# Explicit Schottky diode current with series resistance: solution key

**Problem.** A Schottky diode obeys the ideal-factor exponential law and has an ohmic resistance $R_s$ in series. The applied voltage $V$ is known.

- (a) Reduce the circuit equation to one dimensionless equation.
- (b) Solve it for the current $I$ and show that the solution is unique.
- (c) Verify the result and find its limits.
- (d) Find the differential resistance and the sensitivity of the current to $R_s$.
- (e) Find the bias at which the second derivative of $I(V)$ is largest.
- (f) Give an iteration for the solution, with an error bound, and evaluate the current of a GaAs terahertz diode under steady bias.

## Premises and conventions

1. Forward current and forward voltage are positive. The current is steady, so no displacement current flows.
2. The same current $I$ passes through the junction and the resistor. Kirchhoff's voltage law gives the junction voltage $V_j=V-IR_s$.
3. The junction obeys
$$I=I_s\left[\exp\left(\frac{V_j}{nV_t}\right)-1\right],\qquad V_t=\frac{kT}{q},$$
where $q>0$ is the elementary charge, $k$ is the Boltzmann constant, $T$ is the absolute temperature and $n$ is the ideality factor.
4. The quantities $I_s$, $R_s$, $n$ and $T$ are positive and depend on neither $V$ nor $I$. The voltage $V$ is any real number.

With the abbreviation $a=nV_t$, the equation to be solved is
$$I=I_s\left[\exp\left(\frac{V-IR_s}{a}\right)-1\right].\tag{1}$$

## (a) Dimensionless equation [4 marks]

Add $I_s$ to both sides of (1):
$$I+I_s=I_s\exp\left(\frac{V-IR_s}{a}\right).\tag{2}$$

The right side is positive, so every real solution satisfies $I>-I_s$. This suggests the positive variable
$$w=\frac{R_s(I+I_s)}{a},\qquad\text{so that}\qquad I=\frac{a}{R_s}w-I_s.\tag{3}$$

The junction voltage in terms of $w$ is
$$V-IR_s=V+I_sR_s-aw.$$

Insert this and (3) into (2):
$$\frac{a}{R_s}w=I_s\exp\left(\frac{V+I_sR_s}{a}\right)e^{-w}.$$

Multiplication by $(R_s/a)e^{w}$ collects the unknown on the left:
$$we^{w}=z,\qquad z=\rho\exp\left(\frac{V}{a}+\rho\right),\qquad \rho=\frac{I_sR_s}{a}.\tag{4}$$

The factors used are nonzero and the substitution (3) is one-to-one. Equations (1) and (4) are therefore equivalent.

## (b) Solution and uniqueness [4 marks]

Let $f(w)=we^w$ for real $w$. Premise 4 makes $z$ positive, whereas $f(w)\le 0$ for $w\le 0$. A solution must therefore have $w>0$. There
$$f'(w)=(1+w)e^w>0,\qquad f(0)=0,\qquad f(w)\to\infty\ \text{ as }\ w\to\infty.$$

By continuity and strict monotonicity, $f$ takes the value $z$ exactly once on the positive axis.

The principal Lambert function $W$ is the inverse of $f$ on $w\ge -1$. The unique solution of (4) is thus $w=W(z)$. The other real branch has $w\le -1$ and belongs to negative arguments, so it gives no solution here.

Equation (3) now yields the explicit current:
$$\boxed{I=\frac{nV_t}{R_s}\,W\!\left[\frac{I_sR_s}{nV_t}\exp\left(\frac{V+I_sR_s}{nV_t}\right)\right]-I_s}\tag{5}$$

The prefactor $nV_t/R_s$ is a current, and the argument of $W$ is dimensionless.

## (c) Verification and limits [5 marks]

**Substitution.** Let $w=W(z)$, so that $ze^{-w}=w$. The exponential term of (1) becomes
$$I_s\exp\left(\frac{V-IR_s}{a}\right)=I_s\exp\left(\frac{V+I_sR_s}{a}\right)e^{-w}=\frac{a}{R_s}ze^{-w}=\frac{a}{R_s}w=I+I_s.$$
Subtraction of $I_s$ restores (1).

**Zero bias.** For $V=0$ the argument is $z=\rho e^{\rho}$. Its Lambert value is $\rho$, and (5) gives $I=(a/R_s)\rho-I_s=0$.

**Vanishing series resistance.** At fixed $V$, the limit $R_s\to0$ gives $\rho\to0$, $z\to0$ and $w\to0$. Written with $w=ze^{-w}$, the current is
$$I=I_s\exp\left(\frac{V+I_sR_s}{a}\right)e^{-w}-I_s\ \longrightarrow\ I_s\left[\exp\left(\frac{V}{a}\right)-1\right].$$
This is the current $I_0$ of the junction without a resistor.

**Large reverse bias.** As $V\to-\infty$, both $z$ and $w$ tend to zero at fixed $R_s$. Equation (3) then gives $I\to-I_s$.

## (d) Differential resistance and sensitivity [5 marks]

The logarithm of (4) is
$$w+\ln w=\ln\rho+\rho+\frac{V}{a}.\tag{6}$$

Differentiate with respect to $V$ at fixed parameters:
$$\left(1+\frac1w\right)\frac{dw}{dV}=\frac1a,\qquad \frac{dw}{dV}=\frac{w}{a(1+w)}.$$

Since $dI/dV=(a/R_s)\,dw/dV$, the differential conductance is
$$G=\frac{dI}{dV}=\frac{1}{R_s}\frac{w}{1+w}.\tag{7}$$

Its reciprocal, with $w$ from (3), is
$$\frac1G=R_s+\frac{a}{I+I_s}.\tag{8}$$

The second term is the differential resistance of the junction. Hence $w$ is the ratio of the series resistance to the junction's differential resistance. As $V\to\infty$, equation (6) forces $w\to\infty$, and the slope $G$ tends to $1/R_s$.

For the sensitivity, take the logarithm of (2) and solve for the voltage:
$$V=a\ln\left(1+\frac{I}{I_s}\right)+IR_s.\tag{9}$$

Differentiate (9) with respect to $R_s$ at fixed $V$:
$$0=\left(\frac{a}{I+I_s}+R_s\right)\frac{\partial I}{\partial R_s}+I.$$

The bracket is $1/G$, so
$$\frac{\partial I}{\partial R_s}=-IG,\qquad \frac{R_s}{I}\frac{\partial I}{\partial R_s}=-\frac{w}{1+w}\quad(I\ne0).\tag{10}$$

The relative sensitivity lies between $-1$ and 0. At $R_s=0$ the bracket reduces to the positive number $a/(I_0+I_s)$. The implicit function theorem therefore permits a Taylor expansion there, and its first terms are
$$I=I_0-\frac{R_s}{a}I_0(I_0+I_s)+O(R_s^2).$$

## (e) Bias of largest second derivative [3 marks]

Differentiate (7) once more by the chain rule:
$$\frac{d^2I}{dV^2}=\frac{1}{R_s}\frac{1}{(1+w)^2}\frac{dw}{dV}=\frac{1}{aR_s}\frac{w}{(1+w)^3}.\tag{11}$$

The factor that depends on $w$ has the derivative
$$\frac{d}{dw}\frac{w}{(1+w)^3}=\frac{1-2w}{(1+w)^4}.$$

It is positive below $w=1/2$ and negative above. Because $w$ rises strictly with $V$ from zero to infinity, the maximum of (11) is unique and lies at $w=1/2$. Equations (3), (6) and (11) give its coordinates and height:
$$I_k=\frac{a}{2R_s}-I_s,\qquad V_k=a\left(\frac12-\ln2-\ln\rho\right)-I_sR_s,\qquad \left.\frac{d^2I}{dV^2}\right|_{V_k}=\frac{4}{27\,aR_s}.\tag{12}$$

## (f) Iteration and numerical illustration [6 marks]

**Iteration.** Let $\Lambda=\ln z=\ln\rho+\rho+V/a$. By (6), the required $w$ is the zero $w_*$ of
$$h(w)=w+\ln w-\Lambda,\qquad h'(w)=1+\frac1w,\qquad h''(w)=-\frac1{w^2}.$$

Newton's step $w_{j+1}=w_j-h(w_j)/h'(w_j)$ simplifies to
$$w_{j+1}=\frac{w_j(1+\Lambda-\ln w_j)}{1+w_j}.\tag{13}$$

Start with $w_0=1$. Then $w_1=(1+\Lambda)/2$, which is positive for $\Lambda>-1$.

Since $h''<0$, each tangent lies on or above the graph of $h$. At the zero of the tangent, $h$ is therefore not positive, and $w_{j+1}\le w_*$. From $w_1$ onward $h(w_j)\le0$, so the steps do not decrease $w_j$. The sequence is monotone and bounded by $w_*$, hence it converges. Its limit is a fixed point of (13), where $h=0$; the limit is $w_*$.

Since $h'>1$, the mean value theorem supplies the error bound
$$|w_j-w_*|\le|h(w_j)|.\tag{14}$$

**Data.** The model GaAs terahertz diode has $R_s=$ 10 Ω and $I_s=$ 10⁻¹⁵ A. It is held at $T=$ 300 K and $V=$ 0.9 V. An ideality factor $n=$ 1.15 is assumed, so the results below belong to this model.

**Parameters.** The scale voltage is $a=nkT/q=$ 29.730 mV. The dimensionless saturation current is $\rho=$ 3.364 × 10⁻¹³, and $\Lambda=$ 1.55207. The condition $\Lambda>-1$ is met.

**Solution.** Equation (13) gives the following sequence.

| $j$ | $w_j$ | $h(w_j)$ |
|---|---|---|
| 0 | 1 | −0.552 |
| 1 | 1.2760350 | −0.0323 |
| 2 | 1.2941310 | −9.96 × 10⁻⁵ |
| 3 | 1.2941872 | −9.43 × 10⁻¹⁰ |

By (14), the last entry in the right column bounds the error of $w_3$ in magnitude. Equation (3) converts $w_3$ into the current
$$I=\frac{a}{R_s}w_3-I_s,$$
which is **3.848 mA**.

**Voltage check.** The resistor takes $IR_s=$ 38.48 mV. The junction takes $a\ln(1+I/I_s)=$ 861.52 mV. Their sum is the applied voltage, as (9) requires.

**Consequences.** Without the resistor the same junction would carry $I_0=$ 14.04 mA. The total differential resistance from (8) is 17.73 Ω. The relative sensitivity from (10) is −0.564. Here $w>1$, so the series resistance exceeds the differential resistance of the junction. The second derivative is largest at $V_k=$ 0.8481 V, where the current is $I_k=$ 1.486 mA; the chosen bias lies above this point.

The current $I$ with the series resistance is compared with the current $I_0$ of the junction alone in the plot against the applied voltage, for $R_s=$ 10 Ω, $I_s=$ 10⁻¹⁵ A, $T=$ 300 K and $n=$ 1.15. On the logarithmic current scale the two curves nearly coincide at the lowest voltages shown. Around the marked bias $V_k$ the curve of $I$ bends away from the straight line of $I_0$, and the gap widens as the voltage rises.

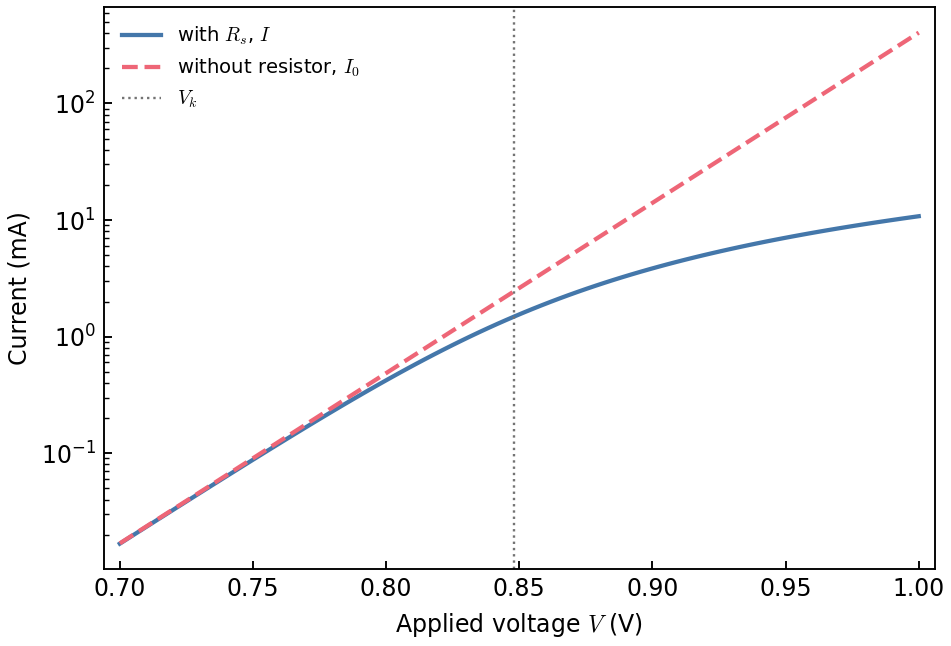

